# Elastic constants of an fcc metal in the second-moment tight-binding model

I want $C_{11}$, $C_{12}$ and $C_{44}$ in closed form for an fcc crystal whose cohesion comes from a square-root bond energy and a pair repulsion. The bond energy is built first, then the crystal is strained, and finally the formulas are applied to nickel.

## 1. Premises and conventions

1. All atoms are alike and sit on an fcc lattice. The calculation is static: no thermal motion, no zero-point energy.
2. Each atom carries $n$ orbitals forming one complete angular-momentum shell. The orbitals are orthonormal, and all on-site energies equal $\varepsilon_0$.
3. Hopping connects the twelve nearest neighbours and is of two-centre form.
4. The local density of states keeps its shape under strain, and its width is set by its second moment.
5. The rest of the energy is a sum of pair repulsions between nearest neighbours.
6. Hopping and repulsion depend exponentially on distance.
7. The crystal is at zero stress. I write $r_0$ for the equilibrium nearest-neighbour distance and $\Omega$ for the equilibrium volume per atom.

Energies are per atom, and separated atoms have energy zero. The exponents $p$ and $q$ are positive and dimensionless.

## 2. Why the bond energy is a square root

Let $h_{ij}$ be the $n\times n$ hopping block between atoms $i$ and $j$. The second moment of the local density of states about $\varepsilon_0$, averaged over the orbitals of atom $i$, is the average diagonal element of $(H-\varepsilon_0)^2$:

$$\mu_i=\frac1n\sum_j \mathrm{tr}\,(h_{ij}h_{ij}^\dagger).$$

The on-site block of $H-\varepsilon_0$ vanishes, so the paths that contribute go to a neighbour and straight back.

Turning a bond changes $h_{ij}$ into $D\,h_{ij}D^\dagger$ with a unitary $D$, because the shell is complete. The trace is unchanged by this. Each bond therefore contributes a function of its length alone, which I call $\beta^2(r_{ij})$, and $\mu_i=\sum_j\beta^2(r_{ij})$.

By premise 4, with $w_i=\sqrt{\mu_i}$,

$$D_i(\varepsilon)=\frac{2n}{w_i}\,g\!\left(\frac{\varepsilon-\varepsilon_0}{w_i}\right),$$

where $g$ is a fixed function with unit area, zero mean and unit variance. The prefactor counts both spin directions.

In a homogeneously strained fcc crystal all atoms are equivalent, so each keeps its number of electrons. This number is $2n\int_{-\infty}^{t_F}g\,dt$, where $t_F$ is the Fermi energy measured from $\varepsilon_0$ in units of $w_i$. A fixed number of electrons thus fixes $t_F$. The band energy relative to $\varepsilon_0$ is

$$\int^{\varepsilon_F}(\varepsilon-\varepsilon_0)D_i\,d\varepsilon=2n\,w_i\int_{-\infty}^{t_F}t\,g(t)\,dt=-2n\,c\,w_i .$$

The number $c$ is positive for a partly filled band. If $t_F\le0$, the integrand is nowhere positive. If $t_F>0$, the zero mean turns the integral into $-\int_{t_F}^{\infty}t\,g\,dt$, which is negative.

As a check I take a rectangular band, $g=1/(2\sqrt3)$ for $|t|\le\sqrt3$. It gives $c=(3-t_F^2)/(4\sqrt3)$, which is positive for $|t_F|<\sqrt3$.

So the bond energy is proportional to $-\sqrt{\mu_i}$. I write the exponential law as $\beta^2(r)=\beta_0^2\,e^{-2q(r/r_0-1)}$ and collect the prefactors in $\xi=2nc\beta_0$. The model energy per atom becomes

$$E=A\sum_{j=1}^{12}e^{-p(r_j/r_0-1)}-\xi\left[\sum_{j=1}^{12}e^{-2q(r_j/r_0-1)}\right]^{1/2}.$$

In this convention the repulsion of a bond is shared equally by its two atoms, and each of them receives $A$ at $r_0$.

## 3. Equilibrium, cohesive energy and bulk modulus

At $r_j=r_0$ the bond energy has magnitude

$$U=\xi\sqrt{12}.$$

For a uniform expansion I set $r_j=r_0(1+x)$ for all neighbours:

$$E(x)=12A\,e^{-px}-U e^{-qx}.$$

Since $r_0$ is the equilibrium distance, $E'(0)=0$, hence $12Ap=Uq$, or

$$A=\frac{Uq}{12p}.$$

This removes $A$ from the problem. The slope is now

$$E'(x)=Uq\left(e^{-qx}-e^{-px}\right).$$

For $p\neq q$ it vanishes at $x=0$ and at no other finite $x$. For $p>q$ it is negative at $x<0$ and positive at $x>0$, so the point is a minimum with respect to uniform expansion. I take $p>q$ from here on.

The cohesive energy $E_c=-E(0)$ is

$$E_c=U-12A=U\left(1-\frac qp\right).$$

For the bulk modulus I need the volume dependence, $V=\Omega(1+x)^3$. At $x=0$ the first derivative of $E$ vanishes, so

$$\frac{d^2E}{dV^2}=\frac{E''(0)}{(3\Omega)^2},\qquad B=\Omega\frac{d^2E}{dV^2}=\frac{E''(0)}{9\Omega}.$$

With $E''(0)=Uq(p-q)$ and $U(p-q)=pE_c$ this gives

$$9\Omega B=Uq(p-q)=pq\,E_c .$$

## 4. Energy to second order in a general strain

A homogeneous deformation $F$ maps a neighbour vector $r_0\mathbf n$ to $r_0F\mathbf n$. With the Lagrangian strain $\eta=(F^{T}F-1)/2$,

$$r^2=r_0^2(1+2s),\qquad s=\mathbf n\cdot\eta\,\mathbf n .$$

The deformed crystal is still a Bravais lattice. Each atom remains a centre of inversion, so the force on it vanishes and there is no internal displacement to relax. The energy of the deformed lattice is then already the energy needed for the elastic constants.

The relative length change is

$$x=\sqrt{1+2s}-1=s-\tfrac12s^2+O(s^3).$$

Inserting this in an exponential with a general exponent $k$ gives

$$e^{-kx}=1-ks+\tfrac12k(k+1)s^2+O(s^3).$$

In the coefficient of $s^2$, the part quadratic in $k$ comes from the curvature of the exponential, and the part linear in $k$ comes from the second-order part of $x$.

Let $\langle\cdot\rangle$ denote the mean over the twelve neighbours. The repulsion, with $k=p$ and $12A=Uq/p$, is

$$E_{\rm rep}=\frac{Uq}{p}-Uq\langle s\rangle+\tfrac12Uq(p+1)\langle s^2\rangle .$$

For the bond term I take $k=2q$ and write the mean as $1+y$, with

$$y=-2q\langle s\rangle+q(2q+1)\langle s^2\rangle .$$

The square root is $1+y/2-y^2/8$ to second order. In $y^2$ I keep $4q^2\langle s\rangle^2$, since the remaining terms are of third order or higher. This gives

$$E_{\rm bond}=-U+Uq\langle s\rangle-\tfrac12Uq(2q+1)\langle s^2\rangle+\tfrac12Uq^2\langle s\rangle^2 .$$

On adding the two parts, the linear terms cancel, as they must at zero stress. The two contributions $\pm\frac12Uq\langle s^2\rangle$ cancel as well. What remains is

$$E=-E_c+\tfrac12Uq(p-2q)\langle s^2\rangle+\tfrac12Uq^2\langle s\rangle^2+O(\eta^3).$$

The first quadratic term measures how much the individual bonds are strained. The second measures the mean strain of the shell, and it comes from the curvature of the square root.

Because the linear term is absent, replacing $\eta$ by the ordinary small strain changes nothing at second order. The elastic constants therefore follow from

$$\frac{E+E_c}{\Omega}=\tfrac12\sum_{ijkl}C_{ijkl}\,\eta_{ij}\eta_{kl},$$

and comparison gives

$$\Omega C_{ijkl}=Uq(p-2q)\langle n_in_jn_kn_l\rangle+Uq^2\langle n_in_j\rangle\langle n_kn_l\rangle .$$

## 5. Averages over the fcc shell

The twelve unit vectors are $(\pm1,\pm1,0)/\sqrt2$ and those obtained by moving the zero to the other two positions.

- Eight vectors have $n_x^2=\frac12$ and four have $n_x=0$. Hence $\langle n_x^2\rangle=\frac13$ and $\langle n_x^4\rangle=\frac16$.
- Four vectors have both $n_x$ and $n_y$ different from zero, with $n_x^2n_y^2=\frac14$. Hence $\langle n_x^2n_y^2\rangle=\frac1{12}$.
- Averages with an odd power of any component vanish, since reversing that component maps the shell onto itself.

By cubic symmetry the same values hold for the other axes. For a general symmetric strain the averages are therefore

$$\langle s\rangle=\tfrac13(\eta_{11}+\eta_{22}+\eta_{33}),$$

$$\langle s^2\rangle=\tfrac16\sum_a\eta_{aa}^2+\tfrac16\sum_{a<b}\eta_{aa}\eta_{bb}+\tfrac13\sum_{a<b}\eta_{ab}^2 .$$

The last coefficient is $4\times\frac1{12}$. Since $\eta_{ab}=\eta_{ba}$, each off-diagonal strain enters $s$ twice, and squaring turns this into a factor of four.

## 6. The elastic constants

In Voigt notation $C_{11}=C_{xxxx}$, $C_{12}=C_{xxyy}$ and $C_{44}=C_{yzyz}$. In $C_{44}$ the second term drops out because $\langle n_yn_z\rangle=0$. The tensor formula gives

$$\Omega C_{11}=\frac{Uq(p-2q)}6+\frac{Uq^2}9,$$

$$\Omega C_{12}=\frac{Uq(p-2q)}{12}+\frac{Uq^2}9,$$

$$\Omega C_{44}=\frac{Uq(p-2q)}{12}.$$

With the tetragonal shear modulus $C'=(C_{11}-C_{12})/2$ I obtain

$$\Omega C_{44}=2\Omega C'=\frac{Uq(p-2q)}{12},\qquad \Omega(C_{12}-C_{44})=\frac{Uq^2}{9}.$$

Dividing the second relation by the first yields

$$\frac{C_{12}}{C_{44}}=1+\frac{4q}{3(p-2q)} .$$

**Check against the bulk modulus.** For a cubic crystal $B=(C_{11}+2C_{12})/3$. The first terms add up to $\frac16+\frac16=\frac13$ and the second ones to $\frac39=\frac13$, so

$$\Omega B=\tfrac19Uq(p-2q)+\tfrac19Uq^2=\tfrac19Uq(p-q).$$

This is the result of section 3, obtained there from uniform expansion alone.

**Check by an explicit shear.** I displace each atom along $x$ by $\gamma$ times its $y$ coordinate. The strain has $\eta_{12}=\gamma/2$ and $\eta_{22}=\gamma^2/2$. Then $\langle s\rangle=\gamma^2/6$, whose square is of fourth order, and $\langle s^2\rangle=\gamma^2/12$ to second order. The energy rises by $Uq(p-2q)\gamma^2/24$. Setting this equal to $\frac12\Omega C_{44}\gamma^2$ returns the same $C_{44}$.

**Origin of $C_{12}-C_{44}$.** If I replace the square root by its tangent at equilibrium, the term $-y^2/8$ is missing. The bond energy is then a sum of pair terms, the $\langle s\rangle^2$ contribution disappears, and $C_{12}=C_{44}$. The whole difference $C_{12}-C_{44}$ thus comes from the curvature of the square root. Its sign is fixed: with $U>0$ and $q>0$ the model has $C_{12}>C_{44}$.

## 7. Mechanical stability

I split the diagonal strains into their mean and the deviations $d_a$, with $\sum_a d_a=0$. Since $\sum_{a<b}d_ad_b=-\frac12\sum_a d_a^2$, the cubic energy density becomes

$$\frac{E+E_c}{\Omega}=\tfrac12B\,(\mathrm{tr}\,\eta)^2+C'\sum_a d_a^2+2C_{44}\sum_{a<b}\eta_{ab}^2 .$$

The three parts can be varied independently. The energy is therefore a strict quadratic minimum with respect to homogeneous strain if and only if $B>0$, $C'>0$ and $C_{44}>0$.

Here $C'$ and $C_{44}$ share the factor $p-2q$, so both shear conditions read

$$p>2q .$$

This implies $p>q$ and hence $B>0$, so the single inequality covers all three conditions.

For $q<p<2q$ the crystal has positive cohesive energy and positive bulk modulus, yet both shear moduli are negative. It resists compression but lowers its energy by shearing. At $p=2q$ both shear moduli vanish.

The bulk modulus $B$ is compared with the shear moduli $C_{44}$ and $C'$ as $p/q$ varies, with $Uq^2/\Omega$ held fixed as the unit. Between $p=q$ and $p=2q$ the curve of $B$ is already above zero while both shear curves are below it. The shear curves cross zero together at $p=2q$, and beyond that point all three moduli are positive.

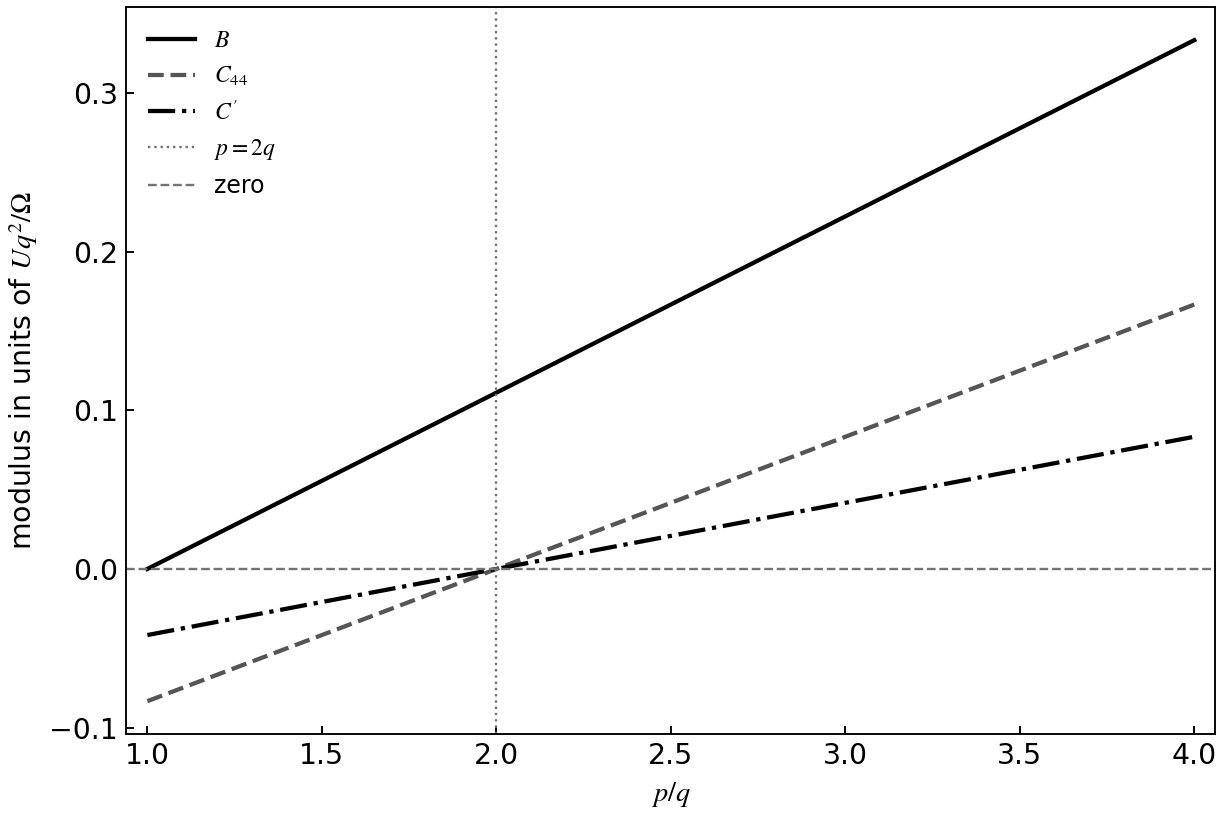

## 8. Reading the parameters from elastic constants

The three elastic constants depend on two combinations, $p/q$ and $Uq^2/\Omega$. They must therefore obey one relation free of parameters. From $C'=C_{44}/2$ it is

$$C_{11}=C_{12}+C_{44}.$$

Solving the ratio formula for the exponents gives

$$\rho\equiv\frac pq=2+\frac{4C_{44}}{3(C_{12}-C_{44})},\qquad \frac{Uq^2}{\Omega}=9(C_{12}-C_{44}).$$

The separate values of $p$ and $q$ need two further data, $E_c$ and $\Omega$. From $9\Omega B=pqE_c$,

$$q^2=\frac{9\Omega B}{\rho E_c},\qquad p=\rho q,\qquad U=\frac{E_c}{1-1/\rho}.$$

The original prefactors are then $\xi=U/\sqrt{12}$ and $A=U/(12\rho)$.

## 9. Numerical illustration: nickel

I use the room-temperature constants of fcc Ni listed by D. N. Blaschke: $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. I insert them for the static constants of the model.

**Fit.** I let $C_{12}$ and $C_{44}$ fix the two combinations. Their difference is 30.7 GPa and their ratio is 1.25. Section 8 then gives

- $p/q$ = 7.39,
- $Uq^2/\Omega$ = 276 GPa.

The ratio satisfies $p>2q$, so the fitted model crystal is stable against homogeneous strain. This is no independent test, because the formula for $\rho$ gives $p>2q$ whenever $C_{12}>C_{44}>0$.

The ratio also divides the energy of the model. The repulsion is the fraction $q/p$ = 0.135 of the bond energy $U$, and the cohesive energy is the remaining fraction 0.865.

**Prediction.** The other constants now follow without further input. The last column comes from the listed constants, with $C'=(C_{11}-C_{12})/2$ and $B=(C_{11}+2C_{12})/3$.

| Quantity | Model (GPa) | Listed constants (GPa) |
|---|---|---|
| $C_{12}$ (fitted) | 154.9 | 154.9 |
| $C_{44}$ (fitted) | 124.2 | 124.2 |
| $C_{11}=C_{12}+C_{44}$ | 279 | 248.1 |
| $C'=C_{44}/2$ | 62.1 | 46.6 |
| $B=C_{12}+C_{44}/3$ | 196 | 186 |

The model value lies above the listed one by 12.5 % for $C_{11}$, by 33.3 % for $C'$ and by 5.56 % for $B$. All three deviations have one cause: the model fixes the ratio $C_{44}/C'$ at 2.00, whereas the listed constants give 2.67.

**Dependence on the fitted pair.** If I fit $C_{11}$ and $C_{12}$ instead, the relation $C_{44}=C_{11}-C_{12}$ supplies the model's shear constant, 93.2 GPa. The same formula for $\rho$ then returns $p/q$ = 4.01. This value also satisfies $p>2q$, but it is smaller than the first one. For these data the stability condition holds with either fit, while the value of $p/q$ depends on which two constants the model is asked to reproduce.